# Linewidth shift from flare and its null density

Flare is light that the projection lens scatters away from its proper place in the image. The edge of a printed line loses some of its own light in this way and receives light from its surroundings. The balance of the two decides whether the line narrows or widens. Two derivations of that balance follow; at each **Predict**, write down an answer before reading on.

## 1. Conventions and the result

All lengths are measured at the wafer. Intensities are divided by the intensity in a large clear field, and the dose is fixed unless stated otherwise. A long dark line runs along $y$ and is centred on $x=0$. Its image without flare is $I_0(x)$.

We examine a window $|x|\le X$ around the line. In this window $I_0$ is taken to be even, twice continuously differentiable, and rising away from the centre, with $I_0'(x)>0$ for $0<x\le X$. The resist is modelled by a fixed threshold $I_t$ with $I_0(0)<I_t<I_0(X)$. The printed line is the part of the window where the intensity is below $I_t$. Without flare its width is $w$, so $I_0(w/2)=I_t$.

The normalised image log-slope, NILS, is the width times the logarithmic slope of the flare-free image at the edge:

$$\mathrm{NILS}=w\,\frac{d\ln I_0}{dx}\bigg|_{x=w/2}=\frac{w\,I_0'(w/2)}{I_t}.\tag{1}$$

Two numbers describe the flare. The scattered fraction $F$, with $0\le F<1$, is the share of the light that leaves its proper place. The local clear density $d$ is the mean flare-free intensity over the surroundings from which scattered light arrives. It is 0 for opaque surroundings and 1 for clear ones, and Section 4 relates it to the clear area of the mask.

The result to be derived is that the width changes by

$$\boxed{\Delta w=-\frac{2wF\,(d-I_t)}{\mathrm{NILS}\;I_t}+O(F^2)}\tag{2}$$

and that the change vanishes at the null density $d=I_t$. A negative $\Delta w$ means a narrower dark line.

## 2. Route A: redistribute the intensity and follow an edge

### A1. Account for the light

Route A starts from a rule for intensities. Of the light destined for a point $\mathbf r'$ of the wafer, the fraction $1-F$ arrives there. The fraction $F$ is spread around $\mathbf r'$ with a density $K(\mathbf r-\mathbf r')$, where $K\ge0$ and $\int K\,d^2r=1$. The two parts add as intensities, and neither $F$ nor the kernel $K$ depends on position or pattern.

> **Predict.** Write the intensity at a point $\mathbf r$. What does your formula give for a mask that is clear everywhere?

The point keeps its unscattered light and collects scattered light from every $\mathbf r'$:

$$I_F(\mathbf r)=(1-F)\,I_0(\mathbf r)+F\,H(\mathbf r),\qquad H(\mathbf r)=\int K(\mathbf r-\mathbf r')\,I_0(\mathbf r')\,d^2r'.\tag{3}$$

For a clear mask $I_0=1$, so $H=1$ and $I_F=1$. The clear field gains as much as it loses. The same normalisation therefore serves with and without flare, and $I_t$ is the same number in both cases.

### A2. Reduce the halo to one number

The halo $H$ is a weighted mean of the flare-free image, so its value at the line is the local clear density: $d=H(0)$.

> **Predict.** If the kernel is much wider than the window, how much can $H$ change between the centre of the line and its edges?

Let $I_{\max}$ be the largest value of $I_0$ anywhere on the wafer. Differentiating under the integral in (3) gives

$$\left|\frac{\partial H}{\partial x}\right|\le I_{\max}\int\left|\frac{\partial K}{\partial x}\right|d^2r.$$

For a Gaussian kernel $K=e^{-r^2/2s^2}/(2\pi s^2)$ of range $s$, the integral is $\sqrt{2/\pi}/s$. Across the window, $H$ then departs from $d$ by at most $\sqrt{2/\pi}\,I_{\max}X/s$, which tends to zero with $X/s$. We adopt this long-range limit as a premise and set $H=d$ throughout the window:

$$I_F(x)=(1-F)\,I_0(x)+Fd=I_0(x)+F\,[\,d-I_0(x)\,].\tag{4}$$

> **Predict.** Which parts of the image become brighter, and which darker?

Points with $I_0<d$ become brighter and points with $I_0>d$ become darker. A point with $I_0=d$ keeps its intensity. The original edge has $I_0=I_t$, so it gains $Fd$, loses $FI_t$, and changes by $F(d-I_t)$.

### A3. Follow the right-hand edge

With flare, the right-hand edge lies at the position $x_e(F)$ where $I_F$ meets the threshold:

$$G(x_e,F)\equiv(1-F)\,I_0(x_e)+Fd-I_t=0.\tag{5}$$

At $F=0$ the solution is $x_e=w/2$. There $\partial G/\partial x=I_0'(w/2)$ is not zero, so the implicit function theorem gives a twice differentiable solution $x_e(F)$ near $F=0$.

> **Predict.** Suppose $d>I_t$, so that the old edge is now too bright. Must the edge move towards the centre of the line or away from it?

It must move towards the centre, where the image is darker. To find how far, differentiate (5) with respect to $F$:

$$(1-F)\,I_0'(x_e)\,\frac{dx_e}{dF}-I_0(x_e)+d=0.$$

Setting $F=0$ and $I_0(w/2)=I_t$ gives

$$\frac{dx_e}{dF}\bigg|_{F=0}=-\frac{d-I_t}{I_0'(w/2)}.\tag{6}$$

The displacement is minus the intensity change divided by the slope.

### A4. Pass from the edge to the width

> **Predict.** What does the left-hand edge do, and where will NILS enter?

The image (4) is even, so the left-hand edge lies at $-x_e$ and the width is $2x_e$. Definition (1) gives the slope as $I_0'(w/2)=\mathrm{NILS}\,I_t/w$. Taylor's theorem with (6) then yields

$$\Delta w=2x_e-w=-\frac{2F\,(d-I_t)}{I_0'(w/2)}+O(F^2)=-\frac{2wF\,(d-I_t)}{\mathrm{NILS}\;I_t}+O(F^2),$$

which is (2). The factor 2 counts the edges.

> **Predict.** At $d=I_t$ the first-order term vanishes. Does a shift of order $F^2$ remain?

None remains. Inserting the old edge into (5) gives $G(w/2,F)=F(d-I_t)$, which is zero at $d=I_t$ for every $F$. For $F<1$, $G$ increases strictly with $x$ on the right half of the window, so it has no other root there. The edge stays at $w/2$.

## 3. Route B: average the waves and measure the dark region

Route B starts from field amplitudes and a lens with random phase errors. It obtains the image by a statistical average, and the width from a transport equation for the size of the region below threshold.

### B1. Write the image as interfering orders

Let the mask vary along $x$ with a period $L$ that contains both the line and its surroundings. Its amplitude transmission is the Fourier series $\sum_n a_n e^{2\pi i nx/L}$, and each term is a diffraction order. The light is treated as a scalar wave. The source consists of mutually incoherent points that lie inside the pupil and have weights summing to 1.

For one source point, put $b_n=a_n$ if order $n$ passes the pupil and $b_n=0$ otherwise. Each order crosses the pupil at a different place and acquires a phase error $\phi_n$. Apart from a common phase factor, the field at the wafer is

$$E(x)=\sum_n b_n\,e^{i\phi_n}\,e^{2\pi i nx/L},$$

and its intensity is

$$|E|^2=\sum_{n,m}b_nb_m^*\,e^{i(\phi_n-\phi_m)}\,e^{2\pi i(n-m)x/L}.\tag{7}$$

With all $\phi_n=0$, the weighted sum of (7) over the source is $I_0$. A clear mask has the single order $a_0=1$ and gives unit intensity whatever the phases.

We take the $\phi_n$ to be independent Gaussian variables with mean zero and variance $u$. The threshold is applied to the ensemble mean of the intensity.

### B2. Average over the phases

> **Predict.** Which terms of (7) are untouched by the phase errors? By what factor are the others multiplied on average?

The terms with $n=m$ are untouched, because their phases cancel. For the others we need the Gaussian integral

$$\langle e^{\pm i\phi}\rangle=\int_{-\infty}^{\infty}\frac{e^{-\phi^2/2u}}{\sqrt{2\pi u}}\,e^{\pm i\phi}\,d\phi=e^{-u/2}.$$

For $n\ne m$ the two phases are independent, so the mean of $e^{i(\phi_n-\phi_m)}$ is the product of two such factors, $e^{-u}$.

The terms with $n=m$ add up to $\sum_n|b_n|^2$. Every other term integrates to zero over a period, so this sum, weighted over the source, is the mean of $I_0$ over the period. In this route the surroundings are the whole period, and that mean is $d$. The terms with $n\ne m$ make up the remainder $I_0-d$. The mean image is therefore

$$\bar I(x,u)=d+e^{-u}\,[\,I_0(x)-d\,].\tag{8}$$

The phase errors preserve the mean level and damp every spatial harmonic by the same factor.

> **Predict.** No scattered fraction has appeared yet. How is $F$ related to $u$?

The unscattered wave is the mean field $\langle E\rangle$, which is $e^{-u/2}$ times the field without phase errors. It carries the fraction $e^{-u}$ of the power. By (8) the total power in a period is unchanged, so the scattered fraction is

$$F=1-e^{-u}.\tag{9}$$

### B3. Express the width as an integral

Let $\Theta$ be the unit step function. For any trial threshold $t$, the total length of the window that lies below $t$ is

$$W(t,u)=\int_{-X}^{X}\Theta\big(t-\bar I(x,u)\big)\,dx.$$

The printed width is $W(I_t,u)$. We write $W_0(t)=W(t,0)$ for the flare-free width as a function of threshold, so that $W_0(I_t)=w$. We keep $t$ between $\bar I(0,u)$ and $\bar I(X,u)$, so the crossings lie inside the window and have nonzero slope.

> **Predict.** Differentiate $W$ once with respect to $t$ and once with respect to $u$. Are the two derivatives related?

The derivative of the step function is the delta function, and (8) gives $\partial\bar I/\partial u=d-\bar I$. Hence

$$\frac{\partial W}{\partial t}=\int_{-X}^{X}\delta(t-\bar I)\,dx,\qquad \frac{\partial W}{\partial u}=-\int_{-X}^{X}\delta(t-\bar I)\,(d-\bar I)\,dx.$$

The delta function lets us replace $\bar I$ by $t$ in the factor $d-\bar I$, which then comes out of the integral. What remains is the first integral, so

$$\frac{\partial W}{\partial u}+(d-t)\,\frac{\partial W}{\partial t}=0.\tag{10}$$

The shape of the image has dropped out of this transport equation. It enters through the initial condition $W_0(t)$.

### B4. Solve the transport equation

> **Predict.** Along which curves in the $(u,t)$ plane is $W$ constant? Is there one on which $t$ does not change?

By (10), $W$ is constant along the characteristics $dt/du=d-t$. These are the curves $t(u)-d=[t(0)-d]\,e^{-u}$. The characteristic that starts at $t=d$ stays there, so a line printed at that threshold keeps its width for every $u$. This is the null.

For any other threshold, trace the characteristic through $(u,I_t)$ back to $u=0$ and use $e^{u}=1/(1-F)$ from (9):

$$W(I_t,u)=W_0(t_*),\qquad t_*=d+\frac{I_t-d}{1-F}=I_t-\frac{F\,(d-I_t)}{1-F}.\tag{11}$$

The line with flare has the width that the flare-free image would print at the effective threshold $t_*$. Equation (11) holds to all orders in $F$, as long as $I_0(0)<t_*<I_0(X)$.

Since $W_0$ increases strictly with threshold, the sign of the shift is the sign of $t_*-I_t$. For $F>0$ the line narrows if $d>I_t$ and widens if $d<I_t$, so $d=I_t$ is the only null.

### B5. Expand for a small scattered fraction

> **Predict.** One property of $W_0$ is needed at first order in $F$. Which is it, and how is it related to NILS?

It is the derivative $W_0'(I_t)$. The delta function of a function with simple zeros contributes the reciprocal of the absolute slope at each zero. There are two zeros here, at $\pm w/2$, and with (1)

$$W_0'(I_t)=\int_{-X}^{X}\delta(I_t-I_0)\,dx=\frac{2}{I_0'(w/2)}=\frac{2w}{\mathrm{NILS}\;I_t}.$$

From (11), $t_*-I_t=-F(d-I_t)+O(F^2)$. Therefore

$$\Delta w=W_0(t_*)-W_0(I_t)=-\frac{2wF\,(d-I_t)}{\mathrm{NILS}\;I_t}+O(F^2),$$

which is (2) again.

## 4. Clear density and clear area

Both routes define $d$ from the image. Let $D$ be the clear-area fraction of a periodic binary mask, whose amplitude transmission is either 0 or 1.

> **Predict.** Is $d$ equal to $D$, larger or smaller?

The squared transmission has mean $D$, so Parseval's theorem gives $\sum_n|a_n|^2=D$. The sum for $d$ omits the orders that miss the pupil, so $d\le D$.

To bound the difference, take one opaque stripe per period, centred on $x=0$. Its coefficients are $a_0=D$ and $a_n=-\sin[\pi n(1-D)]/(\pi n)$. Illuminate it coherently along the axis at wavelength $\lambda$. A lens of numerical aperture NA passes the orders $|n|\le N$, where $N$ is the integer part of $L\,\mathrm{NA}/\lambda$. For $N\ge1$,

$$d=D^2+2\sum_{n=1}^{N}\frac{\sin^2[\pi n(1-D)]}{\pi^2n^2},\qquad 0\le D-d<\frac{2}{\pi^2N}.\tag{12}$$

The bound follows from $\sin^2\le1$ and $\sum_{n>N}n^{-2}<1/N$. For coarse surroundings, $N\to\infty$, the clear density equals the clear-area fraction. For fine surroundings, the value to use in (2) is the mean image intensity.

## 5. A 90 nm line in dry 193 nm lithography

An opaque line of width 90 nm is imaged at $\lambda$ = 193 nm, and its surroundings are 80 percent clear. The model lens is dry and in focus, with an assumed numerical aperture of 0.93 and an assumed scattered fraction $F$ = 0.03. The illumination is taken as coherent and on axis. The surroundings are taken as coarse, so that $d=D$ = 0.80, and as distant, so that $I_0$ in the window is the image of an isolated line. All numbers below belong to this model.

### The flare-free image

We choose the threshold so that the line prints at its mask width $w$ without flare. Put $\xi=x/w$ and $\kappa=2\pi w\,\mathrm{NA}/\lambda$, so that $\kappa$ = 2.72. The line removes the spectrum $2\sin(q/2)/q$ from the clear field, where $q$ is the wavenumber conjugate to $\xi$. The pupil passes $|q|\le\kappa$, so the field is

$$E_0(\xi)=1-\frac2\pi\int_0^{\kappa}\frac{\sin(q/2)\cos q\xi}{q}\,dq=1-\frac{\mathrm{Si}[\kappa(\xi+\tfrac12)]-\mathrm{Si}[\kappa(\xi-\tfrac12)]}{\pi}.$$

Here $\mathrm{Si}(z)=\int_0^z\mathrm{sinc}\,v\,dv$ with $\mathrm{sinc}\,v=\sin v/v$, and $I_0=E_0^2$. The slope of the field is

$$\frac{dE_0}{d\xi}=\frac{\kappa}{\pi}\Big\{\mathrm{sinc}[\kappa(\xi-\tfrac12)]-\mathrm{sinc}[\kappa(\xi+\tfrac12)]\Big\}.$$

The sinc function is even and decreases from the origin to its first minimum at 4.49, which lies beyond $3\kappa/2$ = 4.09. The slope is therefore positive for $0<\xi\le1$. Since $E_0(0)$ = 0.217 is positive too, the window $X=w$ meets the conditions of Section 1. In it the intensity rises from 0.0472 to 0.701.

At the edge, $\xi=1/2$, these formulas give

$$I_t=\left[1-\frac{\mathrm{Si}(\kappa)}{\pi}\right]^2,\qquad \mathrm{NILS}=\frac{2(\kappa-\sin\kappa)}{\pi-\mathrm{Si}(\kappa)}.$$

The values are $I_t$ = 0.176 and NILS = 3.52.

### The shift

> **Predict.** Does this line narrow or widen? What clear area would leave it unchanged?

It narrows, because $d$ exceeds $I_t$. The edge gains $Fd$ = 0.0240 and loses $FI_t$ = 0.00529. Equation (2) gives $\Delta w$ = −5.43 nm, a loss of 6.0 percent of the width. Coarse surroundings that are 17.6 percent clear would leave the width unchanged.

To all orders in $F$, (11) gives the effective threshold $t_*$ = 0.157. Solving $I_0=t_*$ gives a width of 84.1 nm, so $\Delta w$ = −5.88 nm. The first-order value differs from this by 0.45 nm. Halving $F$ divides that difference by 4.2, compared with 4 for a pure $F^2$ term.

All four curves in the figure cross zero at the same density, $d=I_t$ = 0.176: the line widens in darker surroundings and narrows in clearer ones. They show $\Delta w$ against $d$ for the same 90 nm line and threshold, from (2) and from (11), at $F$ = 0.03 and at a larger fraction, $F$ = 0.10. The straight lines of (2) underestimate the narrowing, and the gap grows with both $d$ and $F$.

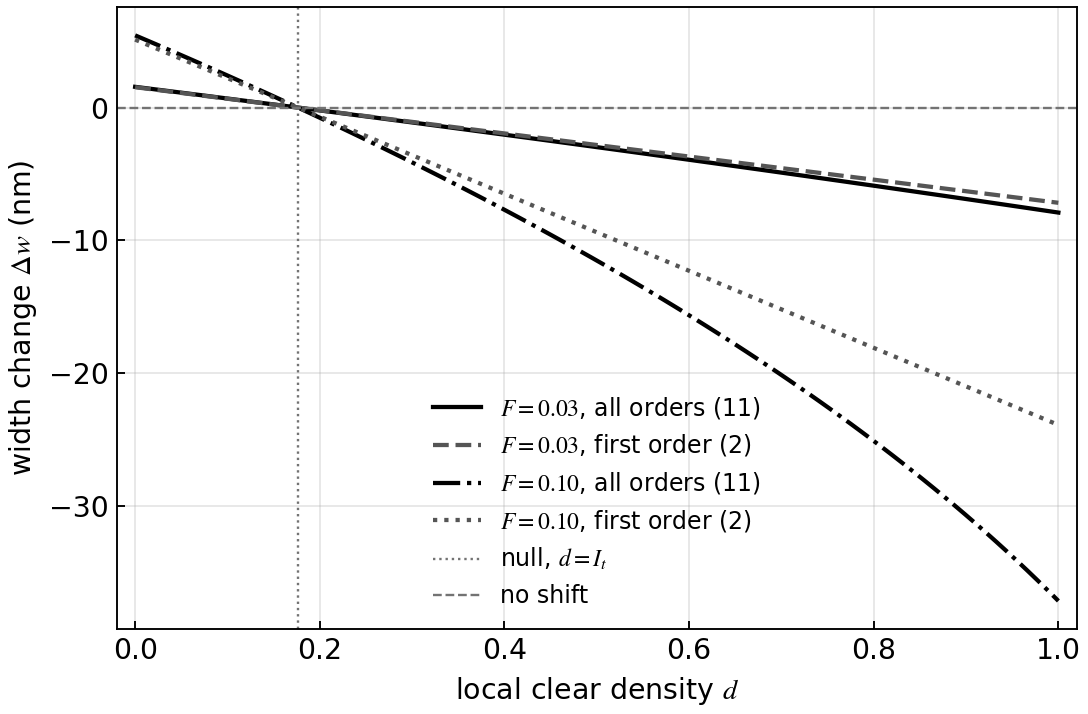

The table holds the line and $F$ fixed and varies the density of the surroundings.

| Clear density $d$ | $\Delta w$ from (2), nm | $\Delta w$ from (11), nm |
|---|---|---|
| 0.10 | 0.67 | 0.68 |
| 0.176 (null) | 0 | 0 |
| 0.50 | -2.82 | -2.98 |
| 0.80 | -5.43 | -5.88 |
| 1 | -7.17 | -7.91 |

> **Predict.** Keep the clear area at 80 percent, but build the distant surroundings from stripes of finite period. Does the shift grow or shrink in magnitude?

It shrinks, because $d$ falls below $D$ while remaining above $I_t$ in both of the following cases. For an assumed period of 10000 nm, (12) gives $d$ = 0.798, and (2) gives −5.41 nm. For stripes as narrow as the line itself, the period is $w/(1-D)$ = 450 nm. Then $d$ = 0.756, and the shift is −5.04 nm.

> **Predict.** Can a change of dose cancel the shift?

It can for one density. Multiplying the dose by $\eta$ multiplies the image (4) by $\eta$, and the edge returns to $w/2$ when

$$\eta=\frac{I_t}{I_t+F(d-I_t)}.$$

At $d$ = 0.80 this gives $\eta$ = 0.904. Because $\eta$ decreases strictly with $d$, one dose cannot restore two identical lines whose surroundings have different densities.

## 6. What each route assumes

### Premises common to both

- **A fixed threshold.** The width is set by where the intensity crosses $I_t$, with intensities measured relative to the clear field.
- **A symmetric line with sloping edges.** Symmetry makes the two edges contribute equally, and a nonzero slope permits the division by NILS.
- **A small scattered fraction.** Equation (2) is the first term of an expansion in $F$. The null and equation (11) need no such expansion.
- **Edges that stay in the window.** For $d>I_t$ the line disappears when $t_*$ falls to $I_0(0)$. By (11) this happens at $F=[I_t-I_0(0)]/[d-I_0(0)]$, which is 0.172 in the example.

### Premises of Route A

Route A postulates the redistribution rule (3): intensities add, scattered light is conserved, and one kernel serves everywhere. It needs no periodic mask, no wave model and no statistics of the lens. The surroundings may be any two-dimensional pattern.

It also takes the halo to be uniform over the window. If the halo varies smoothly, step A3 can be applied to each edge separately, with the value of $H$ at that edge. Equation (2) then holds with $d$ replaced by $[H(w/2)+H(-w/2)]/2$. A linear variation of $H$ thus moves both edges the same way and leaves the width unchanged at first order.

> **Predict.** What happens to the null if the background $Fd$ is added without removing the fraction $F$ from the image?

The image becomes $I_0+Fd$, and steps A3 and A4 give $-2wFd/(\mathrm{NILS}\,I_t)$, which has no zero at positive $d$. The clear field, however, now has intensity $1+F$. Dividing by it gives $(I_0+Fd)/(1+F)$, which is (4) with $F$ replaced by $F/(1+F)$. The null at $d=I_t$ returns once the threshold is fixed relative to the clear field that includes the flare.

### Premises of Route B

Route B assumes scalar waves, a periodic mask, and scattering by phase errors in the pupil. It derives conservation of light instead of postulating it, since a phase factor leaves each $|b_n|^2$ unchanged. It also ties $F$ to the lens through (9). The scattered fraction of the example corresponds to a root-mean-square phase error $\sqrt u$ = 0.175 rad, or an optical path error $\lambda\sqrt u/2\pi$ = 5.36 nm.

The threshold is applied to the ensemble mean, so the result is the width of the mean image. The Gaussian distribution serves to obtain (9). Any independent, identically distributed phases with $\langle e^{i\phi}\rangle\ne0$ give (8), with $e^{-u}$ replaced by $|\langle e^{i\phi}\rangle|^2=1-F$.

Independence of the phases is what makes the background uniform. Suppose that jointly Gaussian phases $j$ orders apart have the correlation coefficient $\rho_j$. Their difference then has variance $2u(1-\rho_j)$, and harmonic $j$ of the image is multiplied by $e^{-u(1-\rho_j)}$. Setting $\rho_j=0$ for all $j\ne0$ gives the common factor in (8).

Independent phases in Route B therefore do the work of the long-range kernel in Route A. Each makes flare pull every intensity in the window towards $d$ by the same fraction $F$, so an edge whose threshold already equals $d$ does not move.